Dear colleague,

Take an infinite cubic crystal in which two atoms of kinds $\alpha$ and $\beta$, a distance $r$ apart, contribute the dispersion energy

$$u_{\alpha\beta}(r)=-\frac{C_{\alpha\beta}}{r^6}. \tag{1}$$

This is the atom-pairwise term added to a density-functional energy, and I write $E$ for its total over $N$ atoms in a volume $V$.

## 1. Premises and conventions

I use four premises.

1. The atoms are at rest on ideal lattice sites.
2. $E$ is the sum of (1) over all pairs, each counted once. There are no terms involving three or more atoms and no higher inverse powers, and (1) holds at every distance, without damping or retardation.
3. The coefficients $C_{\alpha\beta}=C_{\beta\alpha}$ are positive and independent of volume.
4. A change of volume scales all distances by one common factor.

The dispersion pressure is $P=-dE/dV$ at fixed $N$, so a negative pressure pulls the crystal inward. The cubic cell has edge $a$ and holds $p$ atoms at the positions $a\mathbf s_\alpha$, with $\alpha=1,\dots,p$. The number density $n=N/V=p/a^3$ counts atoms of all kinds, and $d$ is the nearest-neighbour distance.

## 2. From pairs to lattice sums

Each atom of the cell generates a simple cubic sublattice. Seen from an atom $\alpha$, the atoms of sublattice $\beta$ lie at $a(\mathbf m+\mathbf s_\beta-\mathbf s_\alpha)$, where $\mathbf m$ runs over all triples of integers. Give each atom half the energy of every pair to which it belongs, and average over the $p$ atoms of the cell:

$$\frac EN=-\frac{1}{2p\,a^6}\sum_{\alpha,\beta}C_{\alpha\beta}\,S(\mathbf s_\beta-\mathbf s_\alpha),\qquad S(\mathbf s)={\sum_{\mathbf m}}'\frac{1}{|\mathbf m+\mathbf s|^6}. \tag{2}$$

The prime removes the term of zero distance when $\mathbf s=0$. The number $S$ is unchanged when an integer vector is added to $\mathbf s$ or a cubic symmetry operation acts on it, so we may take every component of $\mathbf s$ between $0$ and $\tfrac12$.

The sum converges. For $k\ge1$ there are $(2k+1)^3-(2k-1)^3=24k^2+2$ triples whose largest component has magnitude $k$, and each has $|\mathbf m+\mathbf s|\ge k-\tfrac12$. Their joint contribution is thus bounded by a term that falls as $k^{-4}$. Since all terms are positive, we may sum them in any order.

We need three values of $S$: $S_0$ for $\mathbf s=0$, $S_b$ for the body centre $(\tfrac12,\tfrac12,\tfrac12)$, and $S_f$ for a face centre $(\tfrac12,\tfrac12,0)$.

**One kind of atom.** In the simple cubic (sc), body-centred cubic (bcc) and face-centred cubic (fcc) lattices all sites are equivalent and there is a single coefficient $C_6$. Measuring the distances $r_j$ from one atom to all the others in units of $d$ turns (2) into

$$\frac EN=-\frac12\,\frac{C_6A_6}{d^6},\qquad A_6=\sum_j\left(\frac d{r_j}\right)^6. \tag{3}$$

An sc atom sees its own sublattice, with $d=a$. A bcc atom sees in addition one body-centre sublattice, with $d=\sqrt3\,a/2$. An fcc atom sees its own and three face-centre sublattices, with $d=a/\sqrt2$. The factors $(d/a)^6$ then give

$$A_6^{\rm sc}=S_0,\qquad A_6^{\rm bcc}=\frac{27}{64}\,(S_0+S_b),\qquad A_6^{\rm fcc}=\frac18\,(S_0+3S_f). \tag{4}$$

**The CsCl structure.** Put the cation ($+$) at the corner and the anion ($-$) at the body centre, so that $p=2$. The double sum in (2) has two like terms, each with $S_0$, and two equal unlike terms, each with $S_b$. The energy of one cell, which is one formula unit, is

$$E_{\rm cell}=\frac{2E}{N}=-\frac1{a^6}\left[\frac{C_{++}+C_{--}}2\,S_0+C_{+-}S_b\right]. \tag{5}$$

The sites of the two sublattices together form a bcc lattice. You can therefore write (5) in the form (3), with $A_6^{\rm bcc}$ and with $C_6$ replaced by

$$C_{\rm eff}=\frac{\tfrac12(C_{++}+C_{--})\,S_0+C_{+-}S_b}{S_0+S_b}. \tag{6}$$

When the three coefficients are equal, $C_{\rm eff}$ equals their common value and the bcc result is recovered.

## 3. Evaluating the sums

To turn the power-law sum into a sum of Gaussians, I start from Euler's integral for $\Gamma(3)=2$, which gives for any $\rho>0$

$$\frac1{\rho^6}=\frac{\pi^3}2\int_0^\infty t^2e^{-\pi t\rho^2}\,dt .$$

Put $\rho=|\mathbf m+\mathbf s|$ and sum over $\mathbf m$. The integrands are positive, so sum and integral may be exchanged:

$$S(\mathbf s)=\frac{\pi^3}2\int_0^\infty t^2\left[\Theta(t)-z\right]dt,\qquad \Theta(t)=\sum_{\mathbf m}e^{-\pi t|\mathbf m+\mathbf s|^2}. \tag{7}$$

Here $z=1$ for $\mathbf s=0$ and $z=0$ otherwise, which does the work of the prime. A Gaussian is smooth and decays faster than any power, so Poisson's summation formula applies to it and gives

$$\Theta(t)=t^{-3/2}\,\tilde\Theta(1/t),\qquad \tilde\Theta(t)=\sum_{\mathbf k}\cos(2\pi\,\mathbf k\cdot\mathbf s)\,e^{-\pi tk^2}, \tag{8}$$

where $\mathbf k$ also runs over all triples of integers.

Split the integral in (7) at $t=1$ and use (8) in the lower part, which becomes

$$\int_0^1t^{1/2}\,dt-z\int_0^1t^2\,dt+\int_0^1t^{1/2}\left[\tilde\Theta(1/t)-1\right]dt .$$

The first integral comes from $\mathbf k=0$ and equals $\tfrac23$, and the second equals $\tfrac13$. In the third, the substitution $t\to1/t$ maps the range onto $t\ge1$ and turns the weight $t^{1/2}$ into $t^{-5/2}$. Adding the upper part, we have

$$S(\mathbf s)=\frac{\pi^3}2\left\{\frac{2-z}3+\int_1^\infty\left[t^2\,(\Theta-z)+t^{-5/2}\,(\tilde\Theta-1)\right]dt\right\}. \tag{9}$$

Both $\Theta-z$ and $\tilde\Theta-1$ now consist of terms that decay exponentially with $t$. The triple sums factorise along the cube axes into three series over all integers $m$:

$$\theta_2=\sum_me^{-\pi t(m+1/2)^2},\qquad\theta_3=\sum_me^{-\pi tm^2},\qquad\theta_4=\sum_m(-1)^me^{-\pi tm^2}.$$

A component $0$ of $\mathbf s$ supplies a factor $\theta_3$ to both $\Theta$ and $\tilde\Theta$. A component $\tfrac12$ supplies $\theta_2$ to $\Theta$ and, because $\cos\pi m=(-1)^m$, supplies $\theta_4$ to $\tilde\Theta$. Numerical integration of (9) then gives:

| Sum | $\Theta$ | $\tilde\Theta$ | Value |
|---|---|---|---|
| $S_0$ | $\theta_3^3$ | $\theta_3^3$ | 8.4019 |
| $S_b$ | $\theta_2^3$ | $\theta_4^3$ | 20.6438 |
| $S_f$ | $\theta_2^2\theta_3$ | $\theta_4^2\theta_3$ | 35.7431 |

By (4), the constant $A_6$ is **14.454 for fcc, 12.254 for bcc and 8.402 for sc**. The nearest neighbours contribute 12, 8 and 6 to these values, and the more distant atoms contribute the rest.

## 4. The dispersion pressure

By premise 4 every pair distance varies as $V^{1/3}$, so $dr/dV=\tfrac13\,(r/V)$. For any fixed set of pairs the chain rule gives the virial expression

$$P=-\frac13\sum_{\rm pairs}\frac{r\,u'(r)}{V}. \tag{10}$$

For the interaction (1) we have $r\,u'=-6u$, whatever the coefficient of the pair. Hence

$$P=\frac{2E}V=2n\,\frac EN. \tag{11}$$

With (3) this reads $P=-nC_6A_6/d^6$, and with (5) it reads $P=2E_{\rm cell}/a^3$. The pressure is negative, so in a crystal at zero total pressure the other terms of the energy supply $-P$. Since $E\propto V^{-2}$ and $P\propto V^{-3}$, dispersion contributes $-V\,dP/dV=3P$ to the bulk modulus at a given volume.

You can see what premises 2 and 3 do in (11) by relaxing each in turn. If (1) is multiplied by a damping function $f(r)$ that does not depend on volume, then $r\,u'=-6u-C_{\alpha\beta}f'/r^5$, and (10) gives

$$P=\frac{2E}V+\frac13\sum_{\rm pairs}\frac{C_{\alpha\beta}\,f'(r)}{V\,r^5},$$

where $E$ is now the damped energy. A damping function that rises with distance therefore makes the pressure less negative than $2E/V$. If instead there is no damping but all coefficients vary as $V^\gamma$, then $E\propto V^{\gamma-2}$ and $P=(2-\gamma)E/V$. From here on I return to the four premises.

## 5. The energy beyond a cutoff

Suppose you keep the pairs with $r\le R_c$ and drop the others. I write $\Delta E$ and $\Delta P$ for the complete value minus the truncated one, so that they are the corrections to be added. With $x=R_c/a$, the energy $\Delta E/N$ is given by (2) with each $S$ replaced by its remainder

$$T(x)=\sum_{|\mathbf m+\mathbf s|>x}\frac1{|\mathbf m+\mathbf s|^6}.$$

Let $M(y)$ be the number of points with $|\mathbf m+\mathbf s|\le y$, including the origin when $\mathbf s=0$. A dropped point at distance $\rho$ contributes $\rho^{-6}=6\int_\rho^\infty y^{-7}dy$. At a given $y>x$, the number of dropped points whose integrals have already begun is $M(y)-M(x)$. Therefore

$$T(x)=6\int_x^\infty\frac{M(y)-M(x)}{y^7}\,dy. \tag{12}$$

There is one point per unit volume, so I write $M(y)=\tfrac{4\pi}3y^3+D(y)$, which defines the deviation $D$ from the continuum count. The continuum part of (12) is $\tfrac{4\pi}3(2-1)/x^3$, and we obtain

$$T(x)=\frac{4\pi}{3x^3}-\frac{D(x)}{x^6}+6\int_x^\infty\frac{D(y)}{y^7}\,dy. \tag{13}$$

The first term does not depend on $\mathbf s$, so it is the same for every pair of sublattices.

To bound the other two terms, centre a unit cube on every point counted in $M(y)$. These cubes do not overlap, their total volume is $M(y)$, and no part of a cube lies farther than $h=\sqrt3/2$ from its centre. They therefore fit inside the sphere of radius $y+h$, and for $y\ge h$ they cover the sphere of radius $y-h$. Comparing volumes and taking the larger of the two differences gives

$$|D(y)|\le\frac{4\pi}3\left(3y^2h+3yh^2+h^3\right).$$

Define $\eta=h/x=\sqrt3\,a/2R_c$ and take $\eta\le1$. Relative to the first term of (13), the second is then at most $3\eta+3\eta^2+\eta^3$ in magnitude, and the third at most $\tfrac92\eta+\tfrac{18}5\eta^2+\eta^3$. Their sum gives

$$\left|\frac{3x^3}{4\pi}\,T(x)-1\right|\le\frac{15}2\,\eta+\frac{33}5\,\eta^2+2\eta^3. \tag{14}$$

The right side vanishes as $R_c/a\to\infty$, which proves that $4\pi/3x^3$ is the leading term of the remainder.

Insert this term for every $S$ in (2), and use $x=R_c/a$ and $n=p/a^3$:

$$\frac{\Delta E}N\simeq-\frac{2\pi}3\,\frac{n\,\bar C}{R_c^3},\qquad\bar C=\frac1{p^2}\sum_{\alpha,\beta}C_{\alpha\beta}. \tag{15}$$

The sign $\simeq$ marks the omission of $D$. Because the coefficients are positive, the ratio of the true remainder to (15) is a weighted mean of the ratios $3x^3T/4\pi$, and its deviation from 1 obeys the same bound (14). The right side of (15) equals $\tfrac12n\int_{R_c}^\infty4\pi r^2(-\bar C/r^6)\,dr$, the energy per atom of partners spread uniformly outside the cutoff.

For one kind of atom, $\bar C=C_6$. For the CsCl structure, with $n=2/a^3$,

$$\bar C=\frac{C_{++}+2C_{+-}+C_{--}}4. \tag{16}$$

Subtracting (16) from (6) gives

$$C_{\rm eff}-\bar C=\frac{C_{++}+C_{--}-2C_{+-}}4\;\frac{S_0-S_b}{S_0+S_b}. \tag{17}$$

Since $S_b>S_0$, the complete sum weights unlike pairs more heavily than like pairs, whereas the tail (15) weights them equally. One coefficient serves for both precisely when $C_{+-}$ is the arithmetic mean of $C_{++}$ and $C_{--}$.

## 6. The pressure beyond a cutoff

Let the truncated pressure be the virial sum (10) over the pairs you keep. The missing pressure is then the virial sum over the pairs you drop. The derivation of (11) holds for any fixed set of pairs, so $\Delta P=2\,\Delta E/V$ on the lattice itself, and energy and pressure lose the same fraction: $\Delta P/P=\Delta E/E$. With (15),

$$\Delta P\simeq-\frac{4\pi}3\,\frac{n^2\,\bar C}{R_c^3}, \tag{18}$$

and the bound (14) applies again.

If you differentiate (15) at fixed $R_c$, you get a different number. The tail energy then varies through $n$ alone, as $1/V$, and

$$-\left(\frac{\partial\,\Delta E}{\partial V}\right)_{R_c}\simeq-\frac{2\pi}3\,\frac{n^2\,\bar C}{R_c^3}, \tag{19}$$

which is half of (18).

The other half comes from pairs that cross the cutoff. Stretch all distances by $1+\epsilon$, so that $dV/V=3\epsilon$ to first order. The pairs that lay in a shell of thickness $R_c\epsilon$ just inside the cutoff now lie outside it. In the continuum count their number is $\tfrac12Nn\,4\pi R_c^3\epsilon$, and their mean energy is $-\bar C/R_c^6$. The energy handed from the truncated sum to the tail is therefore

$$dE_{\rm cross}=-2\pi Nn\,\frac{\bar C}{R_c^3}\,\epsilon=-\frac{2\pi}3\,\frac{n^2\,\bar C}{R_c^3}\,dV .$$

At fixed $R_c$ the tail changes by $-\Delta P\,dV$ through the stretching of its own pairs and by $dE_{\rm cross}$ through the arrival of new ones. Its negative volume derivative is thus $\Delta P-dE_{\rm cross}/dV$, and inserting (18) reproduces (19).

Your correction must therefore match the way you obtained the truncated pressure. On the lattice, the truncated energy at fixed $R_c$ jumps whenever a shell of neighbours crosses the cutoff, and between the jumps its negative slope is the truncated virial. Use (18) for that virial, and also for an energy–volume curve computed with a fixed list of pairs, which is equivalent to scaling $R_c$ with $a$. Use (19) for the slope of a curve at fixed $R_c$ in which the jumps have been spread out according to the continuum count.

## 7. The shift of the lattice constant

As a further premise, let the complete model, made of dispersion and all other energy terms, have a stable equilibrium at the lattice constant $a$ with bulk modulus $B$. To first order its total pressure near that point is $-B\,\delta V/V$. The truncated model, with its list of pairs held fixed, has this pressure minus $\Delta P$, and so comes to rest at $\delta V/V=-\Delta P/B$. With $\delta V/V=3\,\delta a/a$ we find, to first order in $\Delta P/B$,

$$\frac{\delta a}a=-\frac{\Delta P}{3B}\simeq\frac{4\pi}9\,\frac{n^2\,\bar C}{B\,R_c^3}. \tag{20}$$

Truncation expands the crystal, and the leading term of the expansion falls by a factor of 8 when you double the cutoff. In a cubic crystal a uniform linear strain $\epsilon$ produces the stress $(c_{11}+2c_{12})\epsilon$ and the relative volume change $3\epsilon$, so you can obtain $B=(c_{11}+2c_{12})/3$ from the elastic constants.

## 8. Numbers for a model of CsCl

I give the model the compiled lattice constant of CsCl, $a$ = 4.123 Å (at 300 K, listed by Wikipedia). For its stiffness I take the compiled values $c_{11}$ = 36.4 GPa and $c_{12}$ = 8.8 GPa (Liu 2023, temperature not stated), which give $B$ = 18 GPa. The dispersion coefficients are assumed parameters: $C_{++}$ = 150 eV Å⁶ for Cs–Cs, $C_{--}$ = 75 eV Å⁶ for Cl–Cl and $C_{+-}$ = 100 eV Å⁶ for Cs–Cl. All the energies, pressures and shifts below therefore belong to this model.

The geometry gives $d$ = 3.571 Å and $n$ = 0.02854 Å⁻³. Equations (6) and (16) give $C_{\rm eff}$ = 103.6 eV Å⁶ and $\bar C$ = 106.25 eV Å⁶. The first is the smaller, as (17) requires when $C_{++}+C_{--}>2C_{+-}$.

In (5), the Cs–Cs pairs contribute −0.128 eV per cell, the Cl–Cl pairs −0.0641 eV and the Cs–Cl pairs −0.420 eV. The total is −0.613 eV per cell, or −306 meV per atom. By (11) the dispersion pressure is −2.80 GPa.

For the columns marked "lattice" in the next table, I summed all pairs within $R_c$ on both sublattices and subtracted the result from the complete value. The last column is the ratio of the lattice remainder to the continuum tail, which is the same for energy and pressure.

| $R_c$ (Å) | $\Delta E/N$, lattice (meV) | $\Delta E/N$, (15) (meV) | $\Delta P$, lattice (MPa) | $\Delta P$, (18) (MPa) | Ratio |
|---|---|---|---|---|---|
| 8 | −12.3 | −12.4 | −112 | −113 | 0.992 |
| 10 | −6.75 | −6.35 | −61.7 | −58.1 | 1.062 |
| 12 | −4.15 | −3.67 | −37.9 | −33.6 | 1.128 |
| 16 | −1.43 | −1.55 | −13.0 | −14.2 | 0.919 |
| 20 | −0.804 | −0.794 | −7.35 | −7.26 | 1.013 |

The ratio falls on both sides of 1, because the lattice remainder is a staircase in $R_c$ while the continuum tail is smooth; their difference is the part of (13) that contains $D$. At each of these five cutoffs, adding the continuum tail reduces the truncation error by more than a factor of five.

The cutoff $R_c$ varies continuously in the figure, which shows the missing pressure $-\Delta P$ on a logarithmic scale for the same three coefficients and $a$ = 4.123 Å. The lattice remainder drops each time a shell of neighbours enters the cutoff, and its steps fall on both sides of the continuum tail (18). The derivative at fixed $R_c$, (19), is half of that tail and lies below the staircase over the whole range shown, so it undercorrects the truncated virial.

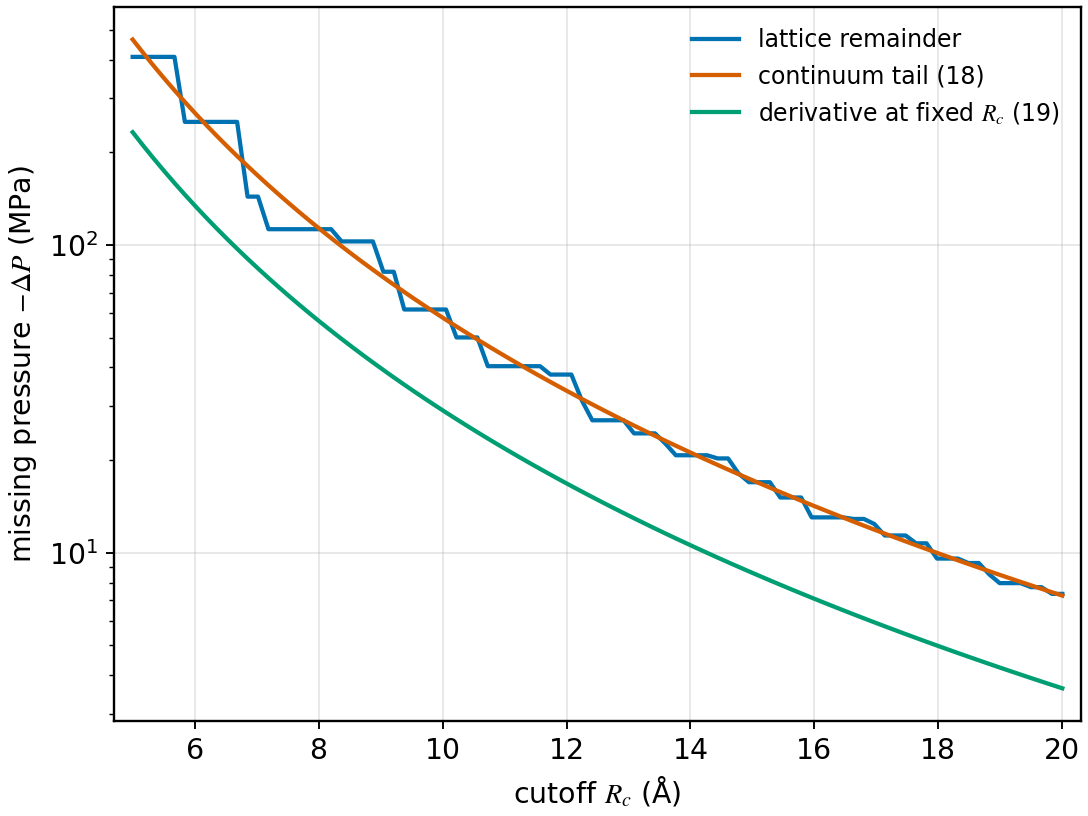

At $R_c$ = 10 Å the truncated sum misses 2.20 % of both the dispersion energy and the dispersion pressure. With the lattice value of $\Delta P$, the first equality in (20) makes the lattice constant too large by 0.0047 Å, or 0.11 %. If you corrected the virial with (19), an excess of 0.0025 Å would remain. With the matching correction (18), the remaining pressure error is −3.6 MPa and the excess in the lattice constant is 2.8 × 10⁻⁴ Å.